# Hydrogen and a distant proton: the expansion in $1/R$

## Problem 1. The perturbation

*A hydrogen atom has its nucleus at the origin, and a second proton is held at distance $R$ on the positive $z$ axis. Expand the interaction in powers of $1/R$.*

**Lecturer:** We use atomic units (bohr and hartree), fixed nuclei and the nonrelativistic Hamiltonian without spin. With the nuclear repulsion included,

$$H=H_0+V,\qquad H_0=-\tfrac12\nabla^2-\frac1r,\qquad V=\frac1R-\frac1{|\mathbf r-\mathbf R|}.$$

For $r<R$, the generating function of the Legendre polynomials $P_l=P_l(\cos\theta)$ gives

$$V=-\sum_{l\ge1}\frac{v_l}{R^{l+1}},\qquad v_l=r^lP_l. \tag{1}$$

The $l=0$ term has cancelled the repulsion.

**Student:** But the electron doesn't stay inside $r<R$. Outside, your series diverges.

**Lecturer:** So we stop at some $l=K$ and bound the remainder. For $r<R/2$, the inequality $|P_l|\le1$ and the geometric series bound it by $2r^{K+1}/R^{K+2}$. We shall apply $V$ to functions of the form $e^{-r}$ times a polynomial in $r$ and $\cos\theta$. The region $r>R/2$ then contributes an exponentially small amount to the norm, because the Coulomb singularity at the second proton is square-integrable. The remainder acting on such a function therefore has a norm of order $R^{-K-2}$.

## Problem 2. Second order

*Find the ground-state energy through second order in $V$, multipole by multipole.*

**Lecturer:** Start from $\psi_0=e^{-r}/\sqrt\pi$ and $E_0=-\tfrac12$, and choose all corrections $\psi_p$ orthogonal to $\psi_0$. The Rayleigh–Schrödinger equations of order $p$ are

$$(H_0-E_0)\psi_p=-V\psi_{p-1}+\sum_{q=1}^{p}E_q\psi_{p-q},\qquad E_p=\langle\psi_0|V|\psi_{p-1}\rangle, \tag{2}$$

with (1) inserted term by term. Write $\langle f\rangle=\int f\psi_0^2\,d^3r$. Radial and angular averages factorise, with

$$\langle r^j\rangle=\frac{(j+2)!}{2^{j+1}},\qquad \langle P_lP_{l'}\rangle=\frac{\delta_{ll'}}{2l+1}. \tag{3}$$

Every $\langle v_l\rangle$ vanishes, so $E_1=0$.

**Student:** And second order needs a sum over all excited states, continuum included.

**Lecturer:** We solve (2) directly instead. Differentiating the product gives $(H_0-E_0)(f\psi_0)=\psi_0Df$, where $D=-\tfrac12\nabla^2+\partial_r$, and

$$D(r^jP_l)=\left[j\,r^{j-1}-\tfrac12(j-l)(j+l+1)\,r^{j-2}\right]P_l. \tag{4}$$

Thus $D$ turns $r^{l+1}P_l/(l+1)$ into $(r^l-r^{l-1})P_l$, and $r^lP_l/l$ into $r^{l-1}P_l$. Their sum solves $Df_l=v_l$, so

$$\psi_1=\psi_0\sum_{l\ge1}\frac{f_l}{R^{l+1}},\qquad f_l=\left(\frac{r^{l+1}}{l+1}+\frac{r^l}{l}\right)P_l.$$

Different $l$ do not mix in $E_2$, by (3). Hence $E_2=-\sum_l c_l/R^{2l+2}$, with

$$c_l=\langle v_lf_l\rangle=\frac1{2l+1}\left[\frac{\langle r^{2l+1}\rangle}{l+1}+\frac{\langle r^{2l}\rangle}{l}\right]=\frac{(l+2)\,(2l+2)!}{2^{2l+2}\,l(l+1)}.$$

The dipole, quadrupole and octupole terms are

$$E_2=-\frac{9}{4R^4}-\frac{15}{2R^6}-\frac{525}{8R^8}+O(R^{-10}). \tag{5}$$

## Problem 3. An odd power

*Find the leading term of $E_3$.*

**Student:** Equation (5) contains even powers alone. Why should an odd one turn up?

**Lecturer:** Because three multipoles can couple. Use $V\psi_0=-(H_0-E_0)\psi_1$, move $H_0-E_0$ onto $\psi_2$, and apply (2):

$$E_3=\langle\psi_0|V|\psi_2\rangle=-\langle\psi_1|H_0-E_0|\psi_2\rangle=\langle\psi_1|V|\psi_1\rangle.$$

Multipoles $l_1,l_2,l_3$ contribute at the power $R^{-(l_1+l_2+l_3+3)}$, and parity makes the angular average vanish if $l_1+l_2+l_3$ is odd. That removes $R^{-6}$ and $R^{-8}$. Two dipoles and one quadrupole give $R^{-7}$, and the quadrupole can stand in $V$ or in either factor $\psi_1$:

$$E_3=-\frac{\langle f_1v_2f_1\rangle+2\langle f_1v_1f_2\rangle}{R^7}+O(R^{-9}).$$

From $P_1^2=\tfrac13+\tfrac23P_2$ we get $\langle P_1^2P_2\rangle=\tfrac2{15}$. Then (3) gives

$$\langle f_1v_2f_1\rangle=\frac2{15}\left\langle\frac{r^6}4+r^5+r^4\right\rangle=24,$$

$$\langle f_1v_1f_2\rangle=\frac2{15}\left\langle\frac{r^6}6+\frac{7r^5}{12}+\frac{r^4}2\right\rangle=\frac{117}8.$$

Therefore

$$E_3=-\frac{213}{4R^7}+O(R^{-9}). \tag{6}$$

## Problem 4. Completing the eighth power

*Find the full coefficient of $R^{-8}$.*

**Student:** We have it already. It stands in (5), and third order adds nothing to it.

**Lecturer:** Order $p$ in $V$ can begin at $R^{-2p}$, so four dipole factors contribute too. The step used for $E_3$ now gives

$$E_4=-\langle\psi_1|H_0-E_0|\psi_3\rangle=\langle\psi_1|V|\psi_2\rangle-E_2\langle\psi_1|\psi_1\rangle.$$

Write the leading part of $\psi_2$ as $\psi_0(h-\langle h\rangle)/R^4$, where the subtraction makes it orthogonal to $\psi_0$. Equation (2) becomes

$$Dh=v_1f_1-\frac94=\left(\frac{r^3}2+r^2\right)\left(\frac13+\frac23P_2\right)-\frac94.$$

Matching powers with (4), from the highest downward, yields

$$h=\frac{r^4}{24}+\frac{r^3}4+\frac{3r^2}4+\left(\frac{r^4}{12}+\frac{5r^3}{12}+\frac{5r^2}8\right)P_2.$$

**Student:** In the spherical part you used three coefficients to match $r^3$, $r^2$ and $r$. Nothing is left to match the constant.

**Lecturer:** It matches by itself: $D(\tfrac34r^2)=\tfrac32r-\tfrac94$, which confirms $c_1$. The averages we need are

$$\langle h\rangle=\frac{81}{16},\qquad \langle f_1^2\rangle=\frac13\left\langle\frac{r^4}4+r^3+r^2\right\rangle=\frac{43}8,$$

$$\langle f_1v_1h\rangle=\left\langle\left(\frac{r^3}2+r^2\right)\left(\frac{r^4}{40}+\frac{5r^3}{36}+\frac{r^2}3\right)\right\rangle=\frac{2529}{32}.$$

The coefficient of $R^{-8}$ in $E_4$ is then

$$-\langle f_1v_1h\rangle+\frac94\left(\langle h\rangle+\langle f_1^2\rangle\right)=-\frac{3555}{64}.$$

Fifth and higher orders cannot contribute before $R^{-10}$. Adding $E_0$, (5), (6) and this term gives

$$\boxed{E=-\frac12-\frac{9}{4R^4}-\frac{15}{2R^6}-\frac{213}{4R^7}-\frac{7755}{64R^8}+O(R^{-9}).} \tag{7}$$

## Problem 5. One series for two levels

*Show that (7) holds for both members of the lowest pair of $\mathrm H_2^+$.*

**Student:** I don't see how it holds for either. The protons are alike, so the eigenstates are even or odd under reflection in the midplane. Your function sits on one proton.

**Lecturer:** First, the construction continues to any order. Every source term is a finite sum of terms $r^jP_l$ with $j\ge l$, and (4) removes the highest power at the cost of a lower one. For $l\ge1$ the descent ends with $r^lP_l$, for which the second term of (4) vanishes. For $l=0$ it ends in a constant, which the energy coefficient cancels.

Keep everything through $R^{-N}$, and call the resulting function $\Phi$ and the energy $E^{(N)}$. With the bound of Problem 1,

$$\|(H-E^{(N)})\Phi\|=O(R^{-N-1}).$$

The reflection commutes with $H$, so the mirror image $\Phi'$ obeys the same estimate. The overlap of $\Phi$ and $\Phi'$ is exponentially small. The even and odd combinations $\Psi=\Phi\pm\Phi'$ therefore have norms tending to $\sqrt2$ and residuals of the same order.

By the spectral theorem, a self-adjoint $H$ has a point of its spectrum within $\|(H-E^{(N)})\Psi\|/\|\Psi\|$ of $E^{(N)}$. Apply this in each symmetry class. The even level $E_g$ and the odd level $E_u$ that tend to $-\tfrac12$ both equal $E^{(N)}+O(R^{-N-1})$.

**Student:** Then you have proved them degenerate.

**Lecturer:** I have proved that their difference falls faster than every power of $1/R$. Equation (7) is an asymptotic statement, for a fixed number of terms as $R\to\infty$. Problem 7 finds the splitting at finite $R$.

## Problem 6. Excited shells

*Find the leading shift in the shell with principal quantum number $n$, for fixed $n$ and $R\to\infty$.*

**Student:** The leading perturbation is $-z/R^2$, which is odd. Its average vanishes, so I expect $R^{-4}$ again.

**Lecturer:** A shell with $n\ge2$ contains degenerate states of both parities, so we must diagonalise $z$ within it. Take parabolic coordinates $\sigma=r+z$ and $\tau=r-z$, with azimuth $\varphi$. The hydrogen states are proportional to

$$\chi_{n_1}(\sigma/n)\,\chi_{n_2}(\tau/n)\,e^{im\varphi},\qquad \chi_j(x)\propto x^{|m|/2}e^{-x/2}L_j^{|m|}(x).$$

Here $n=n_1+n_2+|m|+1$ with $n_1,n_2\ge0$, the $L_j^{|m|}$ are Laguerre polynomials, and the $\chi_j$ are orthonormal on $x>0$. The Laguerre recurrence gives

$$\int_0^\infty x\chi_j^2\,dx=s_j=2j+|m|+1,\qquad \int_0^\infty x^2\chi_j^2\,dx=\frac{3s_j^2+1-m^2}2.$$

The volume element is proportional to $(\sigma+\tau)\,d\sigma\,d\tau\,d\varphi$, and $z=(\sigma-\tau)/2$, so matrix elements of $z$ contain $\sigma^2-\tau^2$. States of different $m$ do not couple. Two distinct states of the shell with equal $m$ differ in both $n_1$ and $n_2$, so each of the two terms contains a vanishing orthogonality integral. Hence $z$ is diagonal within the shell, with elements

$$\bar z=\frac n2\cdot\frac{\tfrac32\left(s_{n_1}^2-s_{n_2}^2\right)}{s_{n_1}+s_{n_2}}=\frac32\,n(n_1-n_2).$$

Define $k=n_2-n_1$, which runs from $-(n-|m|-1)$ to $n-|m|-1$ in steps of 2. The shift is $-\bar z/R^2$, and the next term of (1) is of order $R^{-3}$:

$$\boxed{E=-\frac1{2n^2}+\frac{3nk}{2R^2}+O(R^{-3}).} \tag{8}$$

For $k>0$ the electron is displaced away from the second proton and the energy rises. For $n=2$ the leading shifts are $\pm3/R^2$ for $m=0$ and zero for $m=\pm1$. For $n=1$ we have $k=0$, in agreement with (7).

## Problem 7. The ion between 10 and 20 bohr

*Evaluate (7) in this range and compare it with a variational calculation of the lowest pair.*

**Lecturer:** Write the truncated series as $-\tfrac12-W$. Its four contributions to $W$, in microhartree ($10^{-6}$ hartree), are:

| $R$ (bohr) | $R^{-4}$ term | $R^{-6}$ term | $R^{-7}$ term | $R^{-8}$ term | $W$ |
|---|---|---|---|---|---|
| 10 | 225.0000 | 7.5000 | 5.3250 | 1.2117 | 239.0367 |
| 12 | 108.5069 | 2.5117 | 1.4861 | 0.2818 | 112.7866 |
| 15 | 44.4444 | 0.6584 | 0.3117 | 0.0473 | 45.4618 |
| 20 | 14.0625 | 0.1172 | 0.0416 | 0.0047 | 14.2260 |

**Student:** At 10 bohr the third term is 0.71 times the second. Why should I trust the sum?

**Lecturer:** Test it without expanding $V$. With $r'=|\mathbf r-\mathbf R|$, introduce the spheroidal coordinates $\xi=(r+r')/R\ge1$ and $\eta=(r-r')/R$, where $|\eta|\le1$. The volume element is proportional to $\xi^2-\eta^2$, and the attraction of both protons is $-4\xi/[R(\xi^2-\eta^2)]$. For a real, axially symmetric $\psi$, the energy functional is

$$E[\psi]=\frac1R+\frac{\iint\left[(\xi^2-1)(\partial_\xi\psi)^2+(1-\eta^2)(\partial_\eta\psi)^2-2R\xi\psi^2\right]d\xi\,d\eta}{\tfrac12R^2\iint(\xi^2-\eta^2)\,\psi^2\,d\xi\,d\eta}.$$

Expand $\psi$ in the functions $e^{-x/2}L_j(x)P_l(\eta)$, with $x=R(\xi-1)$ and $j=0,\dots,4$. The reflection reverses $\eta$, so we take the first ten even $l$ for $E_g$ and the first ten odd $l$ for $E_u$. Numerator and denominator become two matrices. The lowest generalised eigenvalue plus $1/R$ is the Rayleigh–Ritz upper bound for each level. Adding one more $j$ and one more $l$ at the two ends of the range changes these bounds by at most about 1.5 × 10⁻¹¹ hartree.

With the mean $\bar E=(E_g+E_u)/2$ and the half-splitting $\Delta=(E_u-E_g)/2$, the results in microhartree are:

| $R$ (bohr) | $E_g+\tfrac12$ | $E_u+\tfrac12$ | $\bar E+\tfrac12$ | $-W$ | $\Delta$ |
|---|---|---|---|---|---|
| 10 | -578.7289 | 98.9314 | -239.8988 | -239.0367 | 338.8302 |
| 12 | -168.3070 | -57.8947 | -113.1008 | -112.7866 | 55.2062 |
| 15 | -48.9385 | -42.0624 | -45.5004 | -45.4618 | 3.4381 |
| 20 | -14.2593 | -14.1977 | -14.2285 | -14.2260 | 0.0308 |

**Student:** At 10 bohr the odd level comes out above $-\tfrac12$, although every correction in (7) is negative!

**Lecturer:** There $\Delta$ is 1.42 times $W$, and by Problem 5 no power of $1/R$ contains the splitting. Compare the series with the mean. At all four distances $-W$ reproduces the mean shift to better than one percent: the deviation is 0.36 percent of $W$ at 10 bohr and 0.017 percent at 20 bohr. At 20 bohr $\Delta$ has fallen to 0.22 percent of $W$, so there (7) also gives the shift of each level separately to better than one percent.

The size of the mean shift follows $W$ across the whole range, while $\Delta$ falls much more steeply and drops below $W$ between 10 and 12 bohr. The figure shows this on a logarithmic energy scale, with the series $W$ and its $R^{-8}$ term as curves against $R$ and the variational results as points. At all four distances the deviation $|\bar E+\tfrac12+W|$ is comparable with that $R^{-8}$ term, the last one we kept.

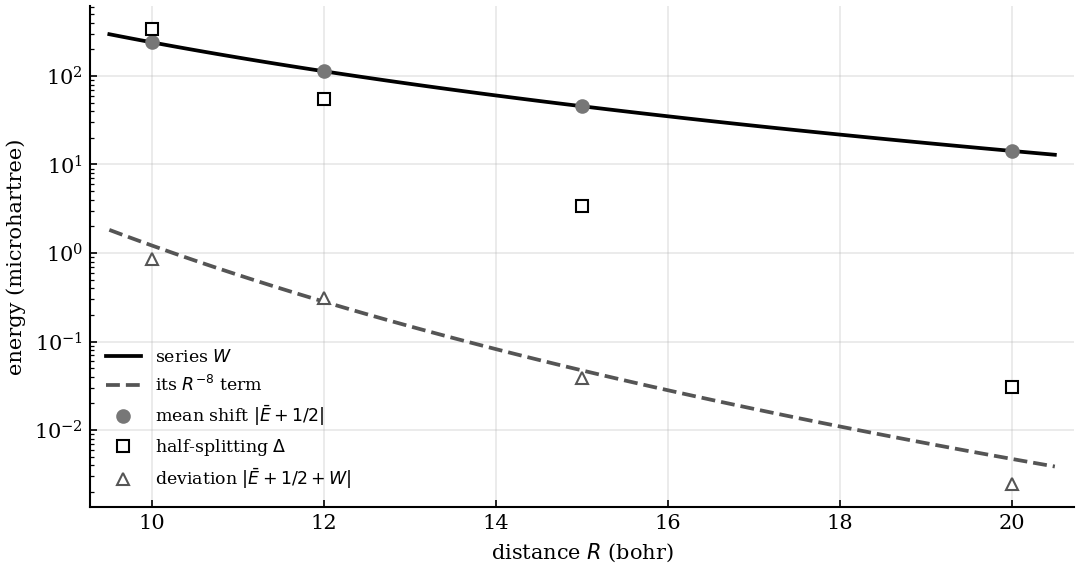

